# Self-poisoning in gas etching: limits and scaling for an oxide in HF

## The balance and its premises

**Lecturer:** Take one mole of a pure solid that consumes $a$ moles of etchant E and releases one mole of a volatile product P together with $b_j$ moles of each gaseous by-product $\mathrm B_j$:

$$\mathrm{S(s)}+a\,\mathrm{E(g)}\rightleftharpoons \mathrm{P(g)}+\sum_j b_j\,\mathrm{B}_j(\mathrm g).$$

The gases are ideal, the solid has unit activity and is never used up, and no other reaction occurs. Temperature and volume are fixed. With the standard pressure $p^\circ=$ 100000 Pa, equilibrium requires

$$K=\frac{(p_{\rm P}/p^\circ)\prod_j(p_{{\rm B}j}/p^\circ)^{b_j}}{(p_{\rm E}/p^\circ)^a}.$$

**Student:** That is one equation for several unknown pressures. What closes it?

**Lecturer:** Stoichiometry. If the gas starts without products and none is removed, each mole of P comes with $b_j$ moles of $\mathrm B_j$ in the same volume. Writing $x=p_{\rm P}$, we have $p_{{\rm B}j}=b_jx$. Define

$$n=1+\sum_j b_j,\qquad \beta=\prod_j b_j^{\,b_j}.$$

The numerator becomes $\beta(x/p^\circ)^n$, and therefore

$$\frac{x}{p^\circ}=\left[\frac{K}{\beta}\left(\frac{p_{\rm E}}{p^\circ}\right)^a\right]^{1/n}.\tag{1}$$

At given $K$, the product pressure scales as $p_{\rm E}^{a/n}$. The number $a/n$ is the self-poisoning exponent.

**Student:** For silicon dioxide in HF the reaction is

$$\mathrm{SiO_2(s)+4HF(g)\rightleftharpoons SiF_4(g)+2H_2O(g)},$$

so $a=4$, $n=3$, $\beta=2^2=4$, and the exponent is $4/3$. More than proportional growth hardly looks like poisoning. Poisoned compared with what?

**Lecturer:** Compared with the same reaction at a fixed water pressure $p_w$. There the equilibrium condition reads $x=Kp_{\rm E}^4/(p^\circ p_w^2)$, with exponent 4. When the reaction makes its own water, $p_w$ rises in proportion to $x$, and two further powers of $x$ enter the balance. The exponent in $p_{\rm E}$ drops from 4 to $4/3$, and the exponent in $K$ drops from 1 to $1/3$.

**Student:** Equation (1) contains the HF pressure at equilibrium. I know the pressure I filled in.

**Lecturer:** Call the fill pressure $p_0$, referred to the reaction temperature. Forming $x$ consumes $ax$ of etchant, so $p_{\rm E}=p_0-ax$. Replacing $p_{\rm E}$ by $p_0$ in (1) is the excess-etchant limit, which requires $ax\ll p_0$. Keeping the difference gives the corrections.

## What dimensional analysis settles

**Student:** Can dimensional analysis give the exponent $4/3$ without the chemistry?

**Lecturer:** It cannot. Combine $K$ and $p^\circ$ into $K_p=K(p^\circ)^{n-a}$, which has the dimension of pressure to the power $n-a$. For the oxide, $K_p=K/p^\circ$ is an inverse pressure. The problem then has two pressures, $p_0$ and $p^\circ/K$, so

$$\frac{x}{p_0}=f\!\left(\frac{Kp_0}{p^\circ}\right).$$

Dimensions leave $f$ open. The equilibrium condition supplies it.

**Student:** Then choose the variable that makes $f$ simplest.

**Lecturer:** Use the consumed fraction of etchant, $r=ax/p_0$, which lies between 0 and 1. Substituting $x=rp_0/a$ and $p_{\rm E}=p_0(1-r)$ gives

$$\frac{r^n}{(1-r)^a}=\lambda,\qquad
\lambda=\frac{a^nK}{\beta}\left(\frac{p_0}{p^\circ}\right)^{a-n}.\tag{2}$$

For the oxide, $a^n/\beta=4^3/4=4^2$, and

$$\frac{r^3}{(1-r)^4}=\lambda=\frac{p_0}{p_\times},\qquad p_\times=\frac{p^\circ}{4^2K}.\tag{3}$$

**Student:** Could (2) have several solutions?

**Lecturer:** The logarithm of its left side has the derivative $n/r+a/(1-r)>0$, and the left side runs from 0 to infinity as $r$ runs from 0 to 1. Hence each positive $\lambda$ has one solution, and $r$ grows with $\lambda$. The role of pressure follows from $a-n$: if $a>n$, a higher fill pressure raises the consumed fraction; if $a=n$, it leaves the fraction unchanged; if $a<n$, it lowers it.

## Small $\lambda$: excess etchant

**Student:** Show me the first correction. "Excess" is a word, not a bound.

**Lecturer:** Set $m=a/n$ and $r_0=\lambda^{1/n}$. Equation (2) becomes $r=r_0(1-r)^m$. Expanding the bracket,

$$r=r_0\left[1-mr+\frac{m(m-1)}2r^2+\cdots\right].$$

Insert $r=r_0-mr_0^2+\cdots$ on the right and collect powers:

$$r=r_0-mr_0^2+\frac{m(3m-1)}2r_0^3+O(r_0^4).\tag{4}$$

For $m=4/3$,

$$r=\lambda^{1/3}-\frac43\lambda^{2/3}+2\lambda+O(\lambda^{4/3}).$$

The first term is (1) with $p_{\rm E}=p_0$. The second is negative because consumption lowers the HF pressure.

**Student:** And if I tolerate a stated error in the power law?

**Lecturer:** Then the series is unnecessary. From $r=r_0(1-r)^{4/3}$, the power law overestimates the product by the relative amount $\delta=r_0/r-1=(1-r)^{-4/3}-1$. Solving for $r$,

$$r_\delta=1-(1+\delta)^{-3/4},\qquad
\lambda_\delta=\frac{r_\delta^3}{(1-r_\delta)^4}.$$

For $\delta=$ 10 %, this gives $r_\delta=$ 0.0690 and $\lambda_\delta=$ 4.37 × 10⁻⁴. The overestimate increases with $r$, so it stays below this tolerance for smaller $\lambda$.

## Large $\lambda$: etchant exhausted

**Student:** At the other end the HF is used up. Does the poisoning vanish there?

**Lecturer:** It determines how much HF remains. Let $\varepsilon=1-r$ be the unused fraction and $\varepsilon_0=\lambda^{-1/a}$. Equation (2) becomes

$$\varepsilon=\varepsilon_0(1-\varepsilon)^{n/a}.$$

This has the form solved before, with $m$ replaced by $n/a$. For the oxide, $n/a=3/4$, and (4) gives

$$1-r=\lambda^{-1/4}-\frac34\lambda^{-1/2}+\frac{15}{32}\lambda^{-3/4}+O(\lambda^{-1}).\tag{5}$$

The product pressure approaches the stoichiometric ceiling $x=p_0/4$, and the leading deficit falls as $\lambda^{-1/4}$.

**Student:** A fourth root is slow. How far must I go before the ceiling is a fair estimate?

**Lecturer:** The ceiling overestimates $x$ by the relative amount $\delta$ when $r=1/(1+\delta)$. With the same tolerance of 10 %, (3) gives $\lambda=$ 11000. Between the power-law bound and the ceiling bound lie 7.4 decades of $\lambda$.

## Where the crossover lies

**Student:** With such a broad transition, can you name a crossover at all?

**Lecturer:** Yes, by a stated definition: extend the two leading laws, $r=\lambda^{1/n}$ and $r=1$, until they meet. They meet at $\lambda=1$. For the oxide this is $p_0=p_\times$, where the full equation gives $r=$ 0.450. Half the etchant is consumed at $\lambda=2^{a-n}$, which here is $\lambda=2$.

The consumed fraction $r$ is plotted against $\lambda$ for the oxide with $a=4$, $n=3$ and a dry start, together with the two leading laws, each drawn as far as their meeting point at $\lambda=1$. The full solution stays below both laws and bends over gradually, without a kink. The vertical lines mark where the power law, on the left, and the ceiling, on the right, overestimate it by 10 %.

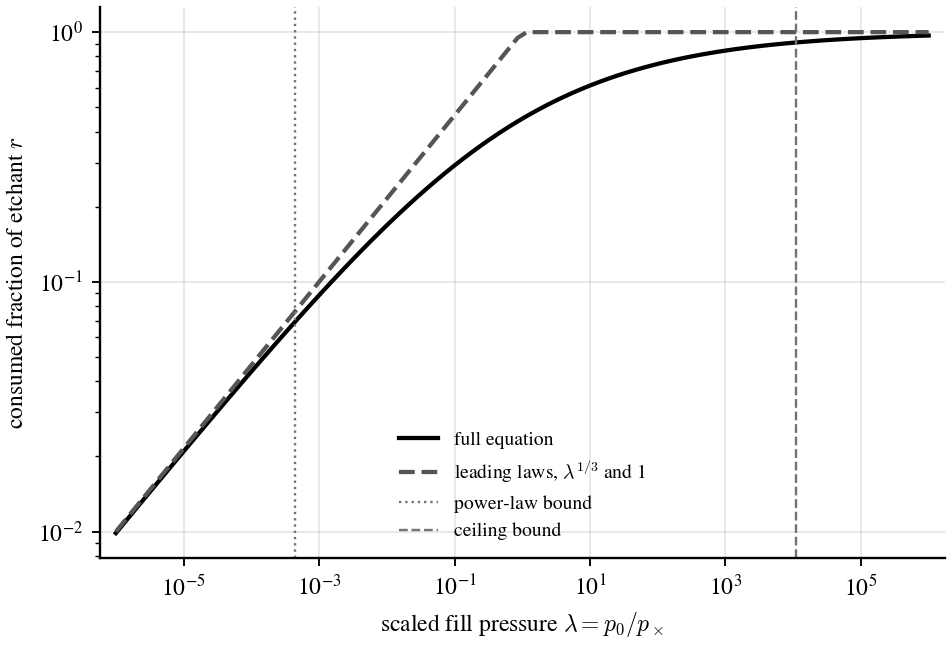

The transition can also be read from the local exponent. Differentiating the logarithm of (2) at fixed temperature gives

$$\frac{d\ln r}{d\ln\lambda}=\frac{1-r}{n+(a-n)r}.$$

Since $x=rp_0/a$ and $\lambda\propto p_0^{a-n}$,

$$\frac{d\ln x}{d\ln p_0}=1+(a-n)\frac{1-r}{n+(a-n)r}=\frac{a}{n+(a-n)r}.\tag{6}$$

For the oxide this is $4/(3+r)$. It falls from $4/3$ at small consumption to 1 at full consumption.

## Numbers for a model oxide

**Student:** So far $K$ is a letter. Give me pascals.

**Lecturer:** We need a reaction enthalpy and entropy. For a model oxide with the stoichiometry of $\mathrm{SiO_2}$ in HF, I assume $\Delta H^\circ=$ −100 kJ/mol and $\Delta S^\circ=$ −80 J/(mol K), both independent of temperature. The numbers that follow belong to this model. Then

$$K=\exp\!\left(-\frac{\Delta H^\circ}{RT}+\frac{\Delta S^\circ}{R}\right).$$

At 1000 K, $K=$ 11.1 and $p_\times=$ 564 Pa. Solving (3) for four fill pressures gives:

| $p_0$ (Pa) | $\lambda$ | $\lambda^{1/3}$ | $r$ | $x$ (Pa) | $d\ln x/d\ln p_0$ |
|---|---|---|---|---|---|
| 0.1 | 1.77 × 10⁻⁴ | 0.0562 | 0.0523 | 0.00131 | 1.31 |
| 10 | 0.0177 | 0.261 | 0.195 | 0.488 | 1.25 |
| 1000 | 1.77 | 1.21 | 0.491 | 123 | 1.15 |
| 100000 | 177 | 5.62 | 0.774 | 1.93 × 10⁴ | 1.06 |

**Student:** In the last two rows $\lambda^{1/3}$ exceeds 1. More HF consumed than supplied?

**Lecturer:** That contradiction marks the failure of the excess-etchant premise. The solved $r$ stays below 1. Each expansion belongs at its own end of the table: at 0.1 Pa the three terms of (4) give $r=$ 0.0523, and at 100000 Pa the three terms of (5) give $r=$ 0.773.

**Student:** What does $x$ say about the solid removed?

**Lecturer:** One mole of solid leaves for each mole of $\mathrm{SiF_4}$, so the removal per chamber volume is $x/(RT)$. At 1000 Pa and 1000 K this is 0.0148 mol/m³. The chamber must contain more oxide than this for the premise of remaining solid to hold.

## Temperature as the control parameter

**Student:** Suppose I keep $p_0$ and change the temperature. Can I read the reaction enthalpy from the slope of $\ln x$ against $1/T$?

**Lecturer:** You need the poisoning factor. Keeping $p_0$ means adjusting the fill so that its pressure at each reaction temperature is the same. Then $\lambda$ changes through $K$, and

$$\Delta H_{\rm app}\equiv-R\frac{d\ln x}{d(1/T)}
=\Delta H^\circ\,\frac{1-r}{3+r}.\tag{7}$$

At small $r$ this tends to $\Delta H^\circ/3$; at full consumption it tends to zero. At 1000 K and 0.1 Pa, the model gives −31.0 kJ/mol, although its reaction enthalpy is −100 kJ/mol.

**Student:** Then heating moves the system from one regime to the other?

**Lecturer:** For the assumed negative enthalpy, heating lowers $K$ and moves it towards excess etchant. Setting $\lambda=1$ gives $K_\times=p^\circ/(4^2p_0)$ and

$$T_\times=\frac{\Delta H^\circ}{\Delta S^\circ-R\ln K_\times}.$$

At $p_0=$ 10 Pa, $T_\times=$ 749 K. Below it the model has $\lambda>1$; above it, $\lambda<1$.

Cooling also shifts the pressure scale. At 600 K, $p_\times$ is 0.186 Pa, and the ceiling $p_0/4$ meets the 10 % tolerance from $p_0=$ 2040 Pa upwards.

## Water already in the chamber

**Student:** You assumed no initial products. My chamber starts with some water.

**Lecturer:** Let its initial pressure be $w$ at the reaction temperature. To isolate this parameter, hold the HF pressure at $p$ by adding HF as it is consumed, while removing no products. The balance is

$$x(2x+w)^2=\frac{Kp^4}{p^\circ}=4x_0^3,\tag{8}$$

where $x_0=[Kp^4/(4p^\circ)]^{1/3}$ is the value for $w=0$. With $z=x/x_0$ and $s=w/(2x_0)$, it becomes

$$z(z+s)^2=1.$$

For small $s$, insert $z=1+c_1s+c_2s^2$. The first order requires $3c_1+2=0$, so $c_1=-2/3$. The second requires $3c_2+3c_1^2+4c_1+1=0$, so $c_2=1/9$. In pressures,

$$x=x_0-\frac w3+\frac{w^2}{36x_0}+\cdots .$$

**Student:** Why does the product fall by only a third of the added water, to first order?

**Lecturer:** Because the reaction then makes less water of its own. The total water pressure is $2x+w=2x_0+w/3+\cdots$, so part of the addition is offset.

For large $s$, the added water dominates. Write $x_w=Kp^4/(p^\circ w^2)$. Equation (8) becomes $x=x_w(1+2x/w)^{-2}$, and hence

$$x=x_w\left(1-\frac{4x_w}{w}+\cdots\right).$$

The leading laws $x_0$ and $x_w$ meet at $w=2x_0$: the initial water then equals the water that the reaction would make in a dry start.

**Student:** And the exponent moves back to 4?

**Lecturer:** Differentiate the logarithm of (8) at fixed $w$ and $T$:

$$\frac{d\ln x}{d\ln p}=\frac{4}{1+4x/(2x+w)}
=\frac{4(2x+w)}{6x+w}.\tag{9}$$

It rises from $4/3$ for $w\ll x$ to 4 for $w\gg x$. Take HF held at 0.1 Pa and 1000 K. A dry start gives $x_0=$ 0.00140 Pa, so the crossover lies at $w=$ 0.00281 Pa. With 0.01 Pa of initial water, (8) gives $x=$ 1.06 × 10⁻⁴ Pa, which is 0.0757 times the dry value, and the exponent is 3.84.

**Student:** So an exponent without its conditions tells me little.

**Lecturer:** For this stoichiometry, the conditions fix it as follows:

| Condition | Leading product pressure | Exponent in HF pressure | Exponent in $K$ |
|---|---|---|---|
| Dry start, excess HF | $[Kp_0^4/(4p^\circ)]^{1/3}$ | $4/3$ | $1/3$ |
| Dry start, HF exhausted | $p_0/4$ | 1 | 0 |
| HF held, initial water dominant | $Kp^4/(p^\circ w^2)$ | 4 | 1 |

The first two rows cross at $p_0=p^\circ/(4^2K)$. The first and third, compared at the same HF pressure, cross at $w=2x_0$.